\section*{Does self-sputtering gain multiply gas-recycling gain in a HiPIMS discharge?}

\subsection*{Question}

I am modelling the current plateau of a high-power impulse magnetron discharge (HiPIMS) with a titanium target in argon at 700 V. Three processes feed the ion current $I$ at the target:
\begin{itemize}
\item Gas atoms that have not yet struck the target are ionised and arrive as a primary current $I_p$.
\item A gas ion that strikes the target comes back as an atom, is ionised again and strikes the target again with probability $g$.
\item A sputtered metal atom is ionised with probability $a$, and the metal ion then returns to the target with probability $b$.
\end{itemize}
A gas ion sputters $Y_g$ atoms on average and a metal ion $Y_s$. I write $p_s=abY_s$ for the mean number of new metal-ion impacts caused by one metal-ion impact.

All my parameters are assumed, so they describe a model target rather than measured titanium: $I_p=$ 10 A, $g=$ 0.7, $a=$ 0.8, $b=$ 0.7, $Y_g=$ 0.65 and $Y_s=$ 0.6. I added the two feedback terms $g$ and $p_s$ and wrote
\begin{equation}
I=\frac{I_p}{1-g-p_s}\qquad\mbox{(my attempt)},
\label{guess}
\end{equation}
which gives −278 A. A negative current cannot be right. A colleague gave me this instead:
\begin{equation}
I=\frac{I_p}{1-g}\left[1+\frac{Y_g}{Y_s}\,\frac{p_s}{1-p_s}\right].
\label{result}
\end{equation}
Where does the ratio $Y_g/Y_s$ come from, why do the two gains multiply, and does the current really grow without limit from $p_s=1$ on? I would like to see two derivations that do not lean on each other.

\subsection*{Answer}

Your colleague's formula is right for $0\le g<1$ and $0<p_s<1$. Your attempt fails because it treats all ions as one kind. It is the solution of $I=I_p+(g+p_s)I$, in which every ion, gas or metal, causes $g$ further gas-ion impacts and $p_s$ further metal-ion impacts. In this model a metal ion releases no gas from the target, so it does not cause the first. A gas ion sputters with yield $Y_g$, so it causes $abY_g$ metal-ion impacts and not $abY_s$.

\subsubsection*{Conventions and common premises}

$I$ is the current of positive ions into the target; secondary electrons are not counted in it. All ions are singly charged, so a current divided by the elementary charge $e$ is a number of impacts per unit time. I write $I=I_g+I_m$ for the gas and metal parts. During the plateau $I_p$, $g$, $a$, $b$ and both yields are constant, and primary and recycled gas ions have the same yield $Y_g$. Only ions sputter, and metal ions release no gas from the target. The abbreviation
\begin{equation}
u=abY_g=\frac{Y_g}{Y_s}\,p_s
\label{u}
\end{equation}
is the mean number of metal-ion impacts caused directly by one gas-ion impact. The second form requires $Y_s>0$.

\subsubsection*{Derivation 1: rate equations for the stored particles}

This route follows the contents of the ionisation region in front of the target. Let $n$ be the number of sputtered metal atoms in it and $q$ the number of metal ions. An atom is ionised at rate $k$ and escapes at rate $\ell$. An ion goes to the target at rate $w$ and is lost elsewhere at rate $z$. With $\alpha=k+\ell$ and $\beta=w+z$,
\begin{equation}
\frac{dn}{dt}=Y_g\frac{I_g}{e}+Y_s\,wq-\alpha n,\qquad
\frac{dq}{dt}=kn-\beta q,\qquad
\frac{I_m}{e}=wq .
\label{metal}
\end{equation}
The two probabilities are ratios of competing rates:
\begin{equation}
a=\frac{k}{\alpha},\qquad b=\frac{w}{\beta},\qquad kw=ab\,\alpha\beta .
\label{ab}
\end{equation}

The recycled gas obeys equations of the same form. Let $n_g$ be the number of gas atoms that have come back from the target and $q_g$ the number of ions made from them. A fraction $r$ of the impinging gas ions comes back into the region as atoms, so
\begin{equation}
\frac{dn_g}{dt}=r\frac{I_g}{e}-\alpha_g n_g,\qquad
\frac{dq_g}{dt}=k_gn_g-\beta_gq_g,\qquad
\frac{I_g}{e}=\frac{I_p}{e}+w_gq_g .
\label{gas}
\end{equation}
Here $k_g$, $w_g$, $\alpha_g$ and $\beta_g$ have the same meanings as their metal counterparts. The recycling probability is the product of three successive chances,
\begin{equation}
g=r\,\frac{k_g}{\alpha_g}\,\frac{w_g}{\beta_g}.
\label{gdef}
\end{equation}

\paragraph{Steady state.} Setting the derivatives in (\ref{gas}) to zero gives $n_g=rI_g/(e\alpha_g)$ and $q_g=k_gn_g/\beta_g$. Hence $w_gq_g=gI_g/e$, and the last equation of (\ref{gas}) becomes
\begin{equation}
I_g=I_p+gI_g\quad\Longrightarrow\quad I_g=\frac{I_p}{1-g}.
\label{Ig}
\end{equation}
Setting the derivatives in (\ref{metal}) to zero gives $q=kn/\beta$ and $\alpha n=(Y_gI_g+Y_sI_m)/e$. With (\ref{ab}),
\begin{equation}
I_m=ab\,(Y_gI_g+Y_sI_m)=uI_g+p_sI_m
\quad\Longrightarrow\quad I_m=\frac{u}{1-p_s}\,I_g .
\label{Im}
\end{equation}
Adding (\ref{Ig}) and (\ref{Im}) and inserting (\ref{u}) gives (\ref{result}).

\paragraph{Is the steady state reached?} A solution of the balance means something only if the discharge moves towards it. For a constant $I_g$, deviations from the steady state of (\ref{metal}) vary as $e^{\lambda t}$ with
\begin{equation}
(\lambda+\alpha)(\lambda+\beta)=kwY_s=\alpha\beta\,p_s .
\label{char}
\end{equation}
The larger root is
\begin{equation}
\lambda_+=\frac{-(\alpha+\beta)+\sqrt{(\alpha-\beta)^2+4\alpha\beta p_s}}{2}.
\label{lambda}
\end{equation}
The square root equals $\alpha+\beta$ when $p_s=1$ and increases with $p_s$. Therefore $\lambda_+$ is negative for $p_s<1$, zero at $p_s=1$ and positive for $p_s>1$. For the gas equations the same algebra holds with $g$ in place of $p_s$, so $I_g$ settles when $g<1$. With $p_s<1$ as well, the metal current then settles at (\ref{Im}).

\paragraph{At and above the threshold.} Take the combination $S=kn+(\lambda_++\alpha)q$. Its weights are positive, because (\ref{lambda}) gives $\lambda_+>-\alpha$ for $p_s>0$. Differentiating it with (\ref{metal}) and using (\ref{char}) yields
\begin{equation}
\frac{dS}{dt}=\lambda_+S+kY_g\frac{I_g}{e}.
\label{S}
\end{equation}
The source term is at least $kY_gI_p/e$, which is positive when $I_p>0$ and $Y_g>0$. At $p_s=1$ the first term vanishes and $S$ grows at least linearly; for $p_s>1$ it grows at least exponentially. The second equation of (\ref{metal}) can be written as
\begin{equation}
\frac{dq}{dt}=S-(\lambda_++\alpha+\beta)\,q .
\label{q}
\end{equation}
If $q$ stayed bounded while $S$ grew without limit, the right side would grow without limit too, and so would $q$. This contradiction shows that $q$, and with it $I_m$, is unbounded for $p_s\ge1$.

At $p_s=1$ with the gas current settled, $S$ has the slope $kY_gI_g/e$, and by (\ref{q}) the slope of $q$ tends to that value divided by $\alpha+\beta$. With $kw=ab\,\alpha\beta$ and $ab=1/Y_s$,
\begin{equation}
\frac{dI_m}{dt}\;\longrightarrow\;\frac{Y_g}{Y_s}\,\frac{I_g}{1/\alpha+1/\beta}.
\label{slope}
\end{equation}
The denominator is the mean dwell time as an atom plus the mean dwell time as an ion. Growth at the threshold is thus linear in time, and it is exponential above it.

\subsubsection*{Derivation 2: the family tree of one primary ion}

This route uses neither stored populations nor a steady-state condition. It counts all target impacts that descend from a single primary gas ion, the primary impact included.

\paragraph{Counting the generations.} The primary ion makes one impact. Each gas-ion impact leads to another gas-ion impact with probability $g$, so the mean number of gas-ion impacts in generation $j$ is $g^j$, with $j=0$ for the primary.

Every gas-ion impact also starts a metal branch. It ejects $Y_g$ atoms on average, and each of them returns as an ion with probability $ab$. The first metal generation therefore has the mean size $u$. From then on the sputtering ions are metal ions, and each generation has $p_s$ times the mean size of the one before. Metal generation $m$ on that branch has the mean size $u\,p_s^{m-1}$, with $m=1,2,\dots$

Means add whether or not the members of a family are statistically independent. The mean total number of impacts per primary ion is
\begin{equation}
M=\sum_{j=0}^{\infty}g^j\left[1+u\sum_{m=1}^{\infty}p_s^{\,m-1}\right].
\label{M}
\end{equation}
The bracket is the same for every $j$, because a recycled gas ion sputters like a primary one. This is why the two gains multiply. For $g<1$ and $p_s<1$ both geometric series converge:
\begin{equation}
M=\frac{1}{1-g}\left[1+\frac{u}{1-p_s}\right].
\label{Msum}
\end{equation}

\paragraph{From a count to a current.} Descendants arrive later than their ancestor. Let $C(s)$ be the mean number of impacts that one family has made up to a time $s$ after its primary impact. Each passage from one impact to the next takes at least some time $\tau_0>0$ and has a continuous distribution of durations. By time $s$ a family then has a finite number of generations, so $C(s)$ is finite; apart from the primary impact at $s=0$ it grows continuously.

Let the primary current be switched on at $t=0$. Between $t'$ and $t'+dt'$ a number $(I_p/e)\,dt'$ of primary ions arrives, and by time $t$ each has led to $C(t-t')$ impacts. The mean number of impacts up to time $t$ is
\begin{equation}
N(t)=\frac{I_p}{e}\int_0^tC(t-t')\,dt'=\frac{I_p}{e}\int_0^tC(s)\,ds .
\label{N}
\end{equation}
The ion current is $e$ times the derivative of this number:
\begin{equation}
I(t)=I_p\,C(t).
\label{It}
\end{equation}
The current at time $t$ after switch-on thus equals the primary current times the mean family size at age $t$. $C$ never decreases, and every generation is complete after a long enough time, so $C(t)\to M$. For $g<1$ and $p_s<1$ the current rises to $I_pM$. With $u=(Y_g/Y_s)p_s$ this is (\ref{result}).

\paragraph{The threshold.} The first $m$ metal generations of one branch contain, on average,
\begin{equation}
u\sum_{i=1}^{m}p_s^{\,i-1}=
\left\{\begin{array}{ll}
u\,(1-p_s^{\,m})/(1-p_s), & p_s\neq1,\\[4pt]
u\,m, & p_s=1,
\end{array}\right.
\label{partial}
\end{equation}
impacts. For $p_s<1$ this has a finite limit. At $p_s=1$ each generation adds the same number $u$, and for $p_s>1$ each adds more than the last. In both of these cases $M$ is infinite when $u>0$, and by (\ref{It}) the current passes every bound. Unlimited self-sputtering growth therefore sets in at $p_s=1$, whatever the value of $g$.

\subsubsection*{Your numbers}

With your assumed parameters $p_s=$ 0.336, so $g+p_s=$ 1.04. The sum exceeds 1, which is why (\ref{guess}) turned negative. Both $g$ and $p_s$ are below 1, and the steady state exists:

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
gas factor $1/(1-g)$ & 3.33\\
metal factor $1+u/(1-p_s)$ & 1.55\\
gas-ion current $I_g$ & 33.3 A\\
metal-ion current $I_m$ & 18.3 A\\
total ion current $I$ & 51.6 A
\end{tabular}
\end{center}

By (\ref{partial}), the first five metal generations supply the fraction $1-p_s^5$ of the steady metal current, here 99.6\%.

The low self-sputter yield settles the question of runaway in this model. Since $a$ and $b$ are probabilities, $ab\le1$ and hence $p_s\le Y_s$. Your assumed $Y_s$ is below 1, so no choice of $a$ and $b$ reaches the threshold. At your value of $ab$ it would take a yield of $1/(ab)=$ 1.79.

The same argument bounds the current. As a function of $x=ab$, the metal gain $xY_g/(1-xY_s)$ has the derivative $Y_g/(1-xY_s)^2>0$, so it is largest at $x=1$:
\begin{equation}
I\le\frac{I_p}{1-g}\left[1+\frac{Y_g}{1-Y_s}\right]\qquad(Y_s<1).
\label{bound}
\end{equation}
For your parameters the bound is 87.5 A, and the metal factor is at most 2.62. That is less than the gas factor, so in this model gas recycling supplies the larger of the two gains for every $a$ and $b$. The gas loop has its own threshold at $g=1$, where the first factor in (\ref{result}) diverges.

The product $ab$ runs from 0 to 1 in the figure, which shows the steady currents for fixed $I_p=$ 10 A, $g=$ 0.7, $Y_g=$ 0.65 and $Y_s=$ 0.6. The gas-ion current stays constant, while the metal-ion current rises ever more steeply and overtakes it at $ab=$ 0.80. The total nevertheless remains finite up to $ab=1$, where it reaches the bound of 87.5 A.

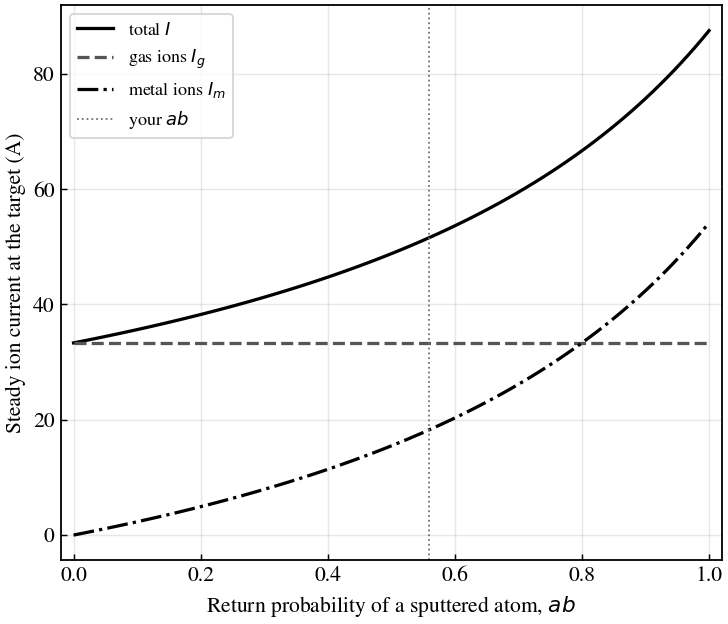

\subsubsection*{What each route assumes}

\textbf{Both routes} use the common premises listed at the start: singly charged ions, constant parameters, one yield per ion species, and no gas released by metal ions. Constant parameters mean in particular that the growing metal population changes neither $I_p$ nor the probabilities. The unlimited growth at $p_s\ge1$ is a statement under that premise.

\textbf{Derivation 1} assumes in addition that atoms and ions leave their reservoirs at constant rates per particle, whatever their age. Dwell times are then exponentially distributed. In return it gives the rate $\lambda_+$ at which the metal current settles or runs away at constant gas-ion current, and the slope (\ref{slope}) at the threshold.

\textbf{Derivation 2} assumes no rate law. It needs a smallest loop time $\tau_0$, continuously distributed delays, and mean offspring numbers that are the same in every generation. In return it shows that the steady current does not depend on how the delays are distributed, and it resolves the current into generations.